QUESTION

I evaluate the B88 exchange potential on a fixed model density for Li⁺ (two 1s electrons, point nucleus). It goes to minus infinity at the nucleus like −K/r. How does K respond if I change one thing at a time?

(a) Z from 3 to 4, still with two electrons
(b) one electron removed, giving Li²⁺
(c) the density at the nucleus lowered to 0.8 of its value, with the same nuclear cusp
(d) the B88 parameter β doubled
(e) the 1s orbital replaced by a single Gaussian

I would like to be able to predict the sign and rough size before running anything.

ANSWER

K depends on the density through a single number, the reduced gradient at the nucleus. Ask what each change does to that number, and most of the answers follow.

Conventions: Hartree atomic units, nonrelativistic electrons, and a spherical density that is smooth in r for r ≥ 0. The density is held fixed, without a new self-consistent cycle. For Li⁺ I assume the hydrogenic density n(r) = (2Z³/π) exp(−2Zr).

Where the divergence comes from

Write the GGA energy as ∫ f(n, σ) d³r with σ = |∇n|². Its potential is

v = ∂f/∂n − 2∇·(f_σ ∇n), where f_σ = ∂f/∂σ.

At a point nucleus the cusp condition gives ∇n → −2Z n(0) r̂. Since ∇·r̂ = 2/r, the divergent part is

v → 8Z n(0) f_σ / r.

For spin-unpolarised exchange, f = −(3/4)(3/π)^(1/3) n^(4/3) F(s), with s = ½|∇n|/(n kF) and kF = (3π²n)^(1/3). Differentiating with respect to σ and inserting |∇n| = 2Z n(0) gives

v → −K/r, K = 3F′(s₀)/(4π), s₀ = Z/kF(0).

So the divergence vanishes if and only if F′(s₀) = 0.

For B88 it is easier to work with one spin density n↑ and x = |∇n↑|/n↑^(4/3), which equals 2(6π²)^(1/3) s when the two spin densities are equal. Then

F = 1 + (β/C) g(x), C = (3/2)(3/(4π))^(1/3),
g = x²/D, D = 1 + 6βx asinh x, β = 0.0042.

The prefactors combine to

K = 2β g′(x₀), x₀ = 2Z/n↑(0)^(1/3),
g′(x) = xN/D², N = 2 + 6βx[asinh x − x/√(1+x²)].

The square bracket is positive for x > 0, so g′ > 0 and K > 0: with a cusp present, the B88 divergence is attractive.

For the hydrogenic model, n↑(0) = Z³/π. Hence x₀ = 2π^(1/3) = 2.93, or s₀ = (6π)^(−1/3) = 0.376, and K = 0.0396 hartree·bohr. This acts like an extra nuclear charge of 0.0396, which is 1.32 percent of Z = 3.

(a) Z from 3 to 4

Reasoning: a larger Z steepens the cusp, which suggests a larger K. But n↑(0)^(1/3) also grows in proportion to Z, so x₀ stays put. Prediction: no change in K.

Calculation: K = 0.0396 hartree·bohr again. Relative to the nuclear attraction, it drops from 1.32 to 0.989 percent.

(b) Li⁺ to Li²⁺

Reasoning: the total density halves, which suggests a larger reduced gradient. However, exchange obeys the spin-scaling relation

Ex[n↑, n↓] = ½Ex[2n↑] + ½Ex[2n↓],

so the potential of the occupied spin channel depends on n↑ alone. In this model, removing the spin-down electron leaves n↑ as it was. Prediction: no change for the remaining electron.

Calculation: K = 0.0396 hartree·bohr. If you put the halved total density into the spin-unpolarised formula by mistake, x₀ is multiplied by 2^(1/3) and you get 0.0461 hartree·bohr, a spurious rise of 16.5 percent.

(c) Lower density at the nucleus, same cusp

Reasoning: x₀ varies as n↑(0)^(−1/3), so it rises by 7.72 percent. Two checks turn this into a prediction for K.

First, does g′ rise with x? N does not fall, so it is enough that D² grows more slowly than x. Because x/√(1+x²) ≤ asinh x, we have xD′ ≤ 2(D − 1). The logarithmic slope of D² is therefore at most 4(1 − 1/D), which is below 1 while D < 4/3. Here D reaches 1.15, so K rises.

Second, does it rise as fast as x? Differentiation gives N′ < D′, and N > D while 6βx < 1, which is satisfied here. Thus N/D² falls, and K rises by less than x₀ does.

Prediction: a stronger divergence, by less than 7.72 percent.

Calculation: K = 0.0417 hartree·bohr, up 5.27 percent. A concrete orbital with this property is proportional to (1 + aZ²r²) exp(−Zr) with a = 0.0366. The r² term leaves the cusp alone, while normalisation divides the density at the nucleus by 1 + 6a + (5/2)(3a)².

(d) β doubled

Reasoning: the prefactor 2β doubles, but β also sits in the damping denominator. D goes from 1 + δ to 1 + 2δ, with δ = 6βx₀ asinh x₀ = 0.133 at the original β. Thus D² grows by a factor of 1.25, so it less than doubles. The numerator N grows too, but by a smaller factor than D, because its constant term is larger and its β term smaller. Prediction: K rises, but less than doubles.

Calculation: K = 0.0653 hartree·bohr, a factor of 1.65.

(e) A Gaussian orbital

Reasoning: an orbital proportional to exp(−αr²) has no cusp. Near the nucleus |∇n↑| is proportional to r, so x → 0 and g′ → 2x, also proportional to r. The vector field whose divergence enters the potential is then linear in r, and its divergence is finite. Prediction: K drops to zero.

Calculation: here n↑(0) = (2α/π)^(3/2) and x → 4αr/n↑(0)^(1/3). The B88 gradient correction to the potential at the nucleus becomes

−β∇·(2x r̂) = −6βx/r = −6β√(8πα).

For an assumed α = 2.5 bohr⁻² this is −0.200 hartree: still attractive, but finite. The local-density part is finite as well, so the total B88 potential no longer diverges.

The quick test

Follow Z/n↑(0)^(1/3). If it is unchanged, as in (a) and (b), so is K. If it rises at fixed β, as in (c), K rises by a smaller percentage under the two conditions checked there. Changing β alters the function g itself, while removing the cusp removes the 1/r term.

K climbs from zero as x₀ grows, but less than in proportion, and doubling β lifts the curve by less than a factor of two. The curves show K = 2βg′(x₀) at fixed β = 0.0042 and at twice that value. The vertical lines mark x₀ = 2.93 for the hydrogenic model, which (a) and (b) leave in place, and x₀ = 3.16 for the lowered density of (c).

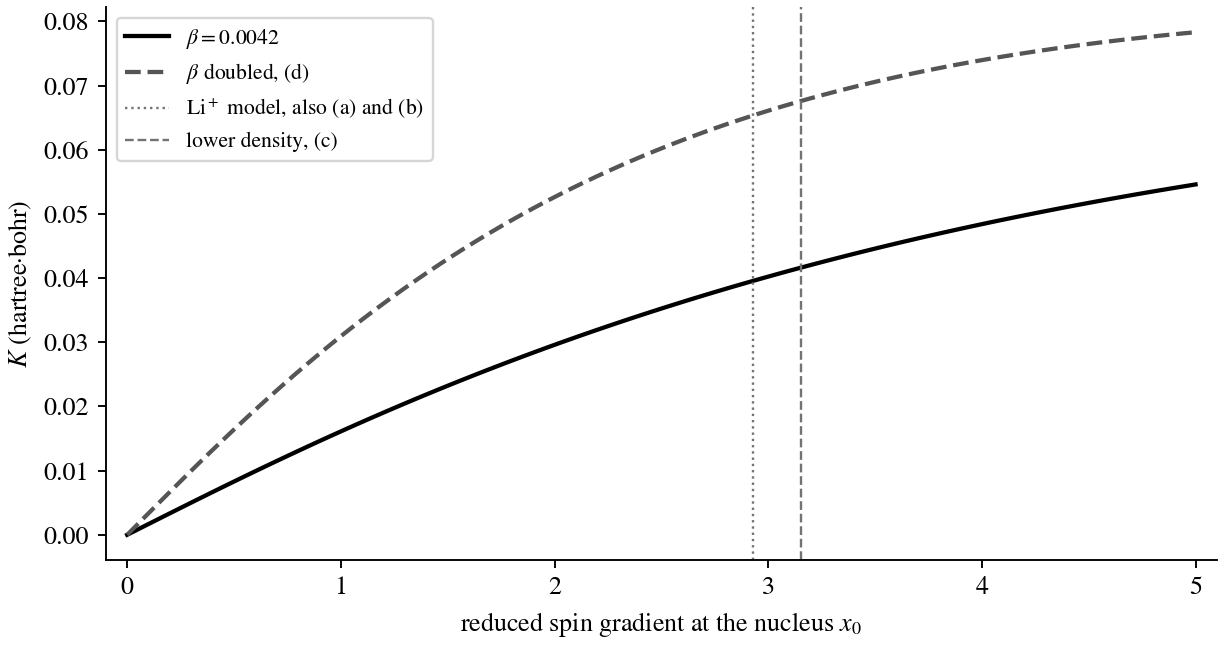

